Appendix A. Optimal uniform repeater spacing and size

A.1 Premises and conventions

A wire of length L is divided into N equal segments, each driven by an inverter that serves as a repeater. The number N and the size s of the inverters are to be chosen so that the delay of the line is least. The derivation rests on four premises.

(P1) The wire is uniform and linear, with resistance r > 0 and capacitance c > 0 per unit length, and it has neither inductance nor leakage. The conductors around it are held at fixed potentials, so that c is the sum of the capacitances per length to all of them.

(P2) An inverter of size s behaves as s unit inverters in parallel. Its input is a capacitance sC₀. Its output is an ideal voltage source behind a linear resistance R₀/s, with a capacitance sC_p from the output node to ground. The constants R₀ > 0, C₀ > 0 and C_p ≥ 0 are the same for rising and falling transitions, and s may be any positive real number.

(P3) All repeaters have the same size and the same spacing ℓ = L/N. A stage consists of the output circuit of one repeater, one wire segment and the input capacitance of the next inverter. The driver of the line counts as the first of the N repeaters, and the time needed to charge its input is not included. The last segment ends on a receiver of input capacitance sC₀, so that all N stages are identical.

(P4) The delay τ of a stage is its Elmore delay, the first moment of its impulse response. The delay T of the line is the sum of the stage delays. Every delay below is meant in this sense and not as the time at which a threshold is crossed.

Voltages are measured from the steady state before the transition. Let h(t) be the voltage at the far end of a stage in response to a unit impulse of its source, and let p be the Laplace variable. The transfer function and the Elmore delay are

H(p) = ∫₀^∞ h(t) e^(−pt) dt,   τ = ∫₀^∞ t h(t) dt = −H′(0).   (A1)

The last equality follows by differentiating under the integral sign. The normalisation H(0) = 1 and the convergence of the integrals are established in Section A.2. With them, H(p) = 1 − τp + O(p²), and therefore

1/H(p) = 1 + τp + O(p²).   (A2)

The delay can thus be read off as the coefficient of p in the reciprocal transfer function. The sum in (P4) is itself a first moment, that of a linear cascade of N such stages, because H(p)^N = 1 − Nτp + O(p²).

A.2 Transfer function of one stage

Write R_d = R₀/s for the driver resistance, C_d = sC_p for its output capacitance and C_L = sC₀ for the load. The segment has total resistance R_w = rℓ and total capacitance C_w = cℓ. The coordinate x runs from the driver at x = 0 to the load at x = ℓ, and the current I is counted positive towards the load.

Ohm's law and charge conservation, applied to an element dx of the wire, give for the Laplace transforms of voltage and current

dV/dx = −rI,   dI/dx = −pcV.   (A3)

Eliminating I gives d²V/dx² = k²V with k² = prc. At the far end the whole current flows into the load. At the near end the current (V_s − V(0))/R_d, delivered by the source voltage V_s, divides between C_d and the wire. The boundary conditions are therefore

I(ℓ) = pC_L V(ℓ),   V_s = (1 + pR_d C_d) V(0) + R_d I(0).   (A4)

The solution of (A3) that meets the first condition is

V(x) = V(ℓ) [cosh k(ℓ − x) + (prC_L/k) sinh k(ℓ − x)],
I(x) = V(ℓ) [(k/r) sinh k(ℓ − x) + pC_L cosh k(ℓ − x)],   (A5)

as is verified by differentiating and by setting x = ℓ. Put θ = kℓ, so that θ² = pR_w C_w, prC_L/k = pR_w C_L/θ and k/r = pC_w/θ. Inserting (A5) at x = 0 into the second condition and dividing by V(ℓ) gives the reciprocal of H = V(ℓ)/V_s:

1/H = (1 + pR_d C_d) [cosh θ + pR_w C_L (sinh θ)/θ] + pR_d [C_w (sinh θ)/θ + C_L cosh θ].   (A6)

Both cosh θ and (sinh θ)/θ are everywhere convergent power series in θ². Hence 1/H is an entire function of p, the sign chosen for θ is immaterial, and setting p = 0 gives H(0) = 1.

A pole of H is a value of p at which a nonzero solution exists with V_s = 0. For such a solution, multiply d²V/dx² = prcV by the complex conjugate of V, integrate by parts over the segment and use (A4). The result is

p [c ∫₀^ℓ |V|² dx + C_d |V(0)|² + C_L |V(ℓ)|²] = −(1/r) ∫₀^ℓ |dV/dx|² dx − |V(0)|²/R_d.   (A7)

The bracket is positive. The right side is negative, since it could vanish only for a constant V with V(0) = 0, which is the zero solution. All poles therefore lie on the negative real axis, and by continuity of 1/H they keep a finite distance from the origin. The impulse response thus decays exponentially, and the moment in (A1) exists.

A.3 Delay of one stage

The expansions cosh θ = 1 + pR_w C_w/2 + O(p²) and (sinh θ)/θ = 1 + O(p) turn (A6) into

1/H = 1 + p [R_d C_d + R_w C_w/2 + R_w C_L + R_d C_w + R_d C_L] + O(p²).

Comparison with (A2) gives

τ = R_d (C_d + C_w + C_L) + R_w (C_w/2 + C_L).   (A8)

The driver resistance multiplies all the capacitance of the stage. The wire resistance multiplies the whole load but half the wire capacitance, because the element c dx at position x is charged through the part rx of the wire, and ∫₀^ℓ rx c dx = R_w C_w/2.

Substituting the values of the five circuit elements gives

τ(ℓ, s) = R₀(C₀ + C_p) + rcℓ²/2 + R₀cℓ/s + rℓsC₀.   (A9)

The first term, denoted t₀ = R₀(C₀ + C_p), is the delay of an inverter that drives an identical inverter directly. It contains no s, because the resistance falls by the same factor by which the capacitances rise. The second term is the delay of the wire segment by itself. The third describes the repeater charging the wire, and the fourth the charging of the next repeater through the wire.

A.4 Minimum of the delay per length

By (P3) and (P4), T = Nτ = Lτ/ℓ. At fixed L, minimising T is the same as minimising the delay per length d = τ/ℓ:

d(ℓ, s) = [t₀/ℓ + rcℓ/2] + [R₀c/s + rC₀s].   (A10)

In this section ℓ is allowed to take any positive value; the condition that L/ℓ be an integer is restored in Section A.6. The first bracket depends on ℓ and not on s, and the second on s and not on ℓ, so the two can be minimised separately. Each has the form a/y + by with positive a, b and y. Expanding the square verifies the identity

a/y + by = 2√(ab) + [√(a/y) − √(by)]².   (A11)

The square is nonnegative and vanishes at the single point y = √(a/b). That point is therefore the unique global minimum, and the minimum value is 2√(ab).

For the first bracket, a = t₀ and b = rc/2. The optimal spacing is

ℓ_opt = √[2R₀(C₀ + C_p)/(rc)],   (A12)

and the bracket takes the value d₁ = √[2R₀(C₀ + C_p)rc].

For the second bracket, a = R₀c and b = rC₀. The optimal size is

s_opt = √[R₀c/(rC₀)],   (A13)

and the bracket takes the value d₂ = 2√(R₀C₀rc).

The minimum delay per length is the sum d₁ + d₂:

d_min = √[2R₀(C₀ + C_p)rc] + 2√(R₀C₀rc).   (A14)

Equations (A12) to (A14) are the result sought. They hold under (P1) to (P4), with the spacing treated as a continuous variable.

A.5 Consequences

The square in (A11) vanishes when the two terms a/y and by are equal. At the optimal spacing, therefore, the delay rcℓ²/2 of the segment by itself equals the inverter delay t₀. At the optimal size the two mixed terms of (A9) are equal, R_d C_w = R_w C_L. Because (A10) separates, s_opt is the best size at every spacing, and ℓ_opt is the best spacing at every size.

Let γ = C_p/C₀. Multiplying (A12) by (A14) gives the stage delay at the optimum,

τ_opt = 2R₀C₀ [1 + γ + √(2(1 + γ))].   (A15)

The wire parameters have cancelled. A larger product rc shortens the optimal stage but leaves its delay unchanged.

The repeaters add the capacitance s(C₀ + C_p) to each stage. Its ratio to the wire capacitance, and the value of this ratio given by (A12) and (A13), are

κ = s(C₀ + C_p)/(cℓ),   κ_opt = √[(1 + γ)/2].   (A16)

The value κ_opt is likewise independent of the wire, and it is at least 1/√2 because γ ≥ 0.

To find the cost of leaving the optimum, set ℓ = λℓ_opt and s = σs_opt. At the optimum each term of the first bracket of (A10) equals d₁/2 and each term of the second equals d₂/2. Rescaling these four terms gives

d = (d₁/2)(λ + 1/λ) + (d₂/2)(σ + 1/σ),   κ = (σ/λ) κ_opt.   (A17)

The excess over d_min is d₁(λ − 1)²/(2λ) + d₂(σ − 1)²/(2σ). It is of second order in the deviations, whereas κ changes in first order. For λ = 2 and σ = 1/2, the delay per length is 5/4 of its minimum and the repeater capacitance is 1/4 of its value at the optimum, whatever the parameters of the wire and the inverter.

The relative spacing λ is varied in the plot of d/d_min, drawn for σ = 1 and for σ = 1/2 or 2, with γ = 0.60 as for the inverter assumed in Section A.7. The falling inverter term t₀/ℓ and the rising wire term rcℓ/2, also shown in units of d_min, cross at λ = 1, where the total has a shallow minimum. Halving or doubling the size raises the whole curve by d₂/4 and leaves the best spacing unchanged.

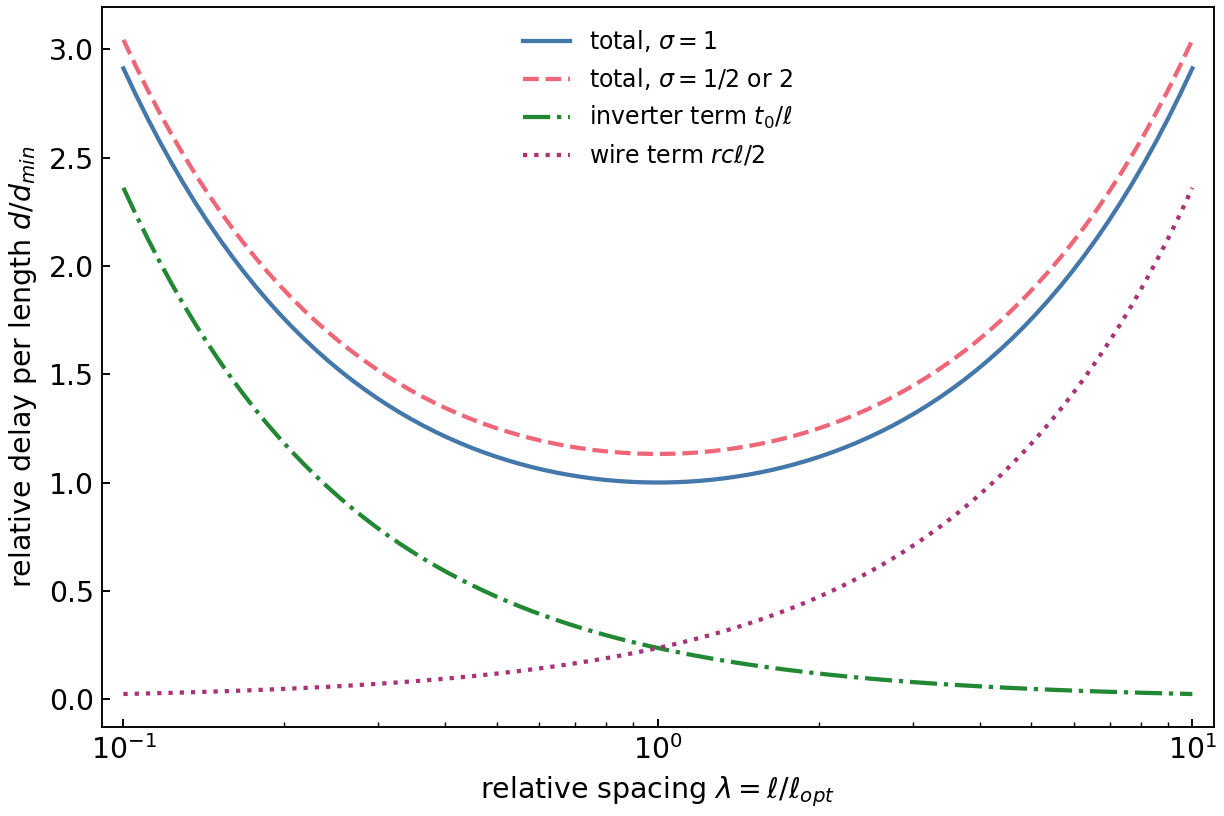

A.6 A whole number of stages

Setting ℓ = L/N in (A9) and multiplying by N gives

T(N, s) = Nt₀ + rcL²/(2N) + L(R₀c/s + rC₀s).   (A18)

The last term does not contain N, so (A13) remains the optimal size for every integer N. Define ν = L/ℓ_opt. By (A12), rcL²/2 = t₀ν², and the first two terms of (A18) become t₀(N + ν²/N). Adding one stage at fixed size changes the delay by

T(N + 1, s) − T(N, s) = t₀ [1 − ν²/(N(N + 1))].   (A19)

This difference increases with N. The delay therefore falls as long as N(N + 1) < ν² and does not fall afterwards. The optimum is the smallest positive integer with N(N + 1) ≥ ν², and solving the quadratic inequality gives

N_opt = ⌈(√(1 + 4ν²) − 1)/2⌉,   (A20)

where ⌈ ⌉ denotes rounding up to an integer. If N_opt(N_opt + 1) = ν², then N_opt + 1 stages give the same delay. Putting N = 1 in (A19) shows that an intermediate repeater shortens the delay when L > √2 ℓ_opt and fails to shorten it otherwise.

Since Ld₁ = 2t₀ν, subtracting Ld_min from (A18) at the optimal size leaves

T(N, s_opt) − Ld_min = t₀ (N − ν)²/N.   (A21)

For N = N_opt, the inequalities N(N − 1) < ν² ≤ N(N + 1) imply |N − ν| < 1. The least delay attainable with a whole number of stages thus exceeds Ld_min by less than t₀/N_opt. Apart from this bounded remainder it is proportional to L, whereas the delay of a single stage contains the quadratic term rcL²/2.

A.7 Numerical illustration

Consider a model metal line of length L = 10 mm that stands for one bit of a copper global bus in a 65 nm process. Its cross-section and all its electrical parameters are assumed round values, so the results are those of the model and not measured properties of copper or of a process.

The assumed resistivity is 2 × 10⁻⁸ Ω·m, the assumed width 0.4 µm and the assumed thickness 0.5 µm. Dividing the resistivity by the cross-sectional area gives r = 100 Ω/mm. The assumed capacitances are 80 fF/mm to the planes above and below together and 60 fF/mm to each of the two neighbouring lines. With the neighbours held at fixed potential, as (P1) requires, c = 200 fF/mm. The unit inverter has the assumed values R₀ = 12 kΩ, C₀ = 0.5 fF and C_p = 0.3 fF, so that t₀ = 9.60 ps and γ = 0.60.

Equations (A12) to (A14) give

ℓ_opt = 0.980 mm,
s_opt = 219,
d_min = 19.6 ps/mm + 21.9 ps/mm = 41.5 ps/mm.

By (A15) and (A16), the optimal stage has τ_opt = 40.7 ps and κ_opt = 0.894. The continuous optimum for the whole line is Ld_min = 415.05 ps.

The line is ν = 10.21 optimal spacings long, and (A20) selects N_opt = 10 stages of length 1 mm. Each has R_d = 54.8 Ω, C_d = 65.7 fF, C_L = 110 fF, R_w = 100 Ω and C_w = 200 fF. The four terms of (A9) are, in order, 9.60, 10.00, 10.95 and 10.95 ps, and the stage delay is 41.5 ps. The line delay is 415.09 ps. It exceeds the continuous optimum by 0.041 ps, in agreement with (A21) and below the bound t₀/N_opt = 0.96 ps.

Equations (A18) and (A16) give the following values for several designs of the same line.

N | ℓ (mm) | s | T (ps) | κ
1 | 10.0 | 219 | 1228.7 | 0.0876
5 | 2 | 219 | 467.1 | 0.438
9 | 1.11 | 219 | 416.6 | 0.789
10 | 1 | 219 | 415.1 | 0.876
11 | 0.909 | 219 | 415.6 | 0.964
20 | 0.500 | 219 | 461.1 | 1.75
5 | 2 | 110 | 521.9 | 0.219

The line is longer than the threshold √2 ℓ_opt = 1.39 mm, and the optimal design is faster than a single driver of optimal size by a factor of 2.96. The last row uses half as many repeaters as the optimal design, each of half the size. Its delay is longer by 25.7 percent, while the total repeater capacitance falls from 1.75 pF to 0.438 pF, against a wire capacitance of 2 pF.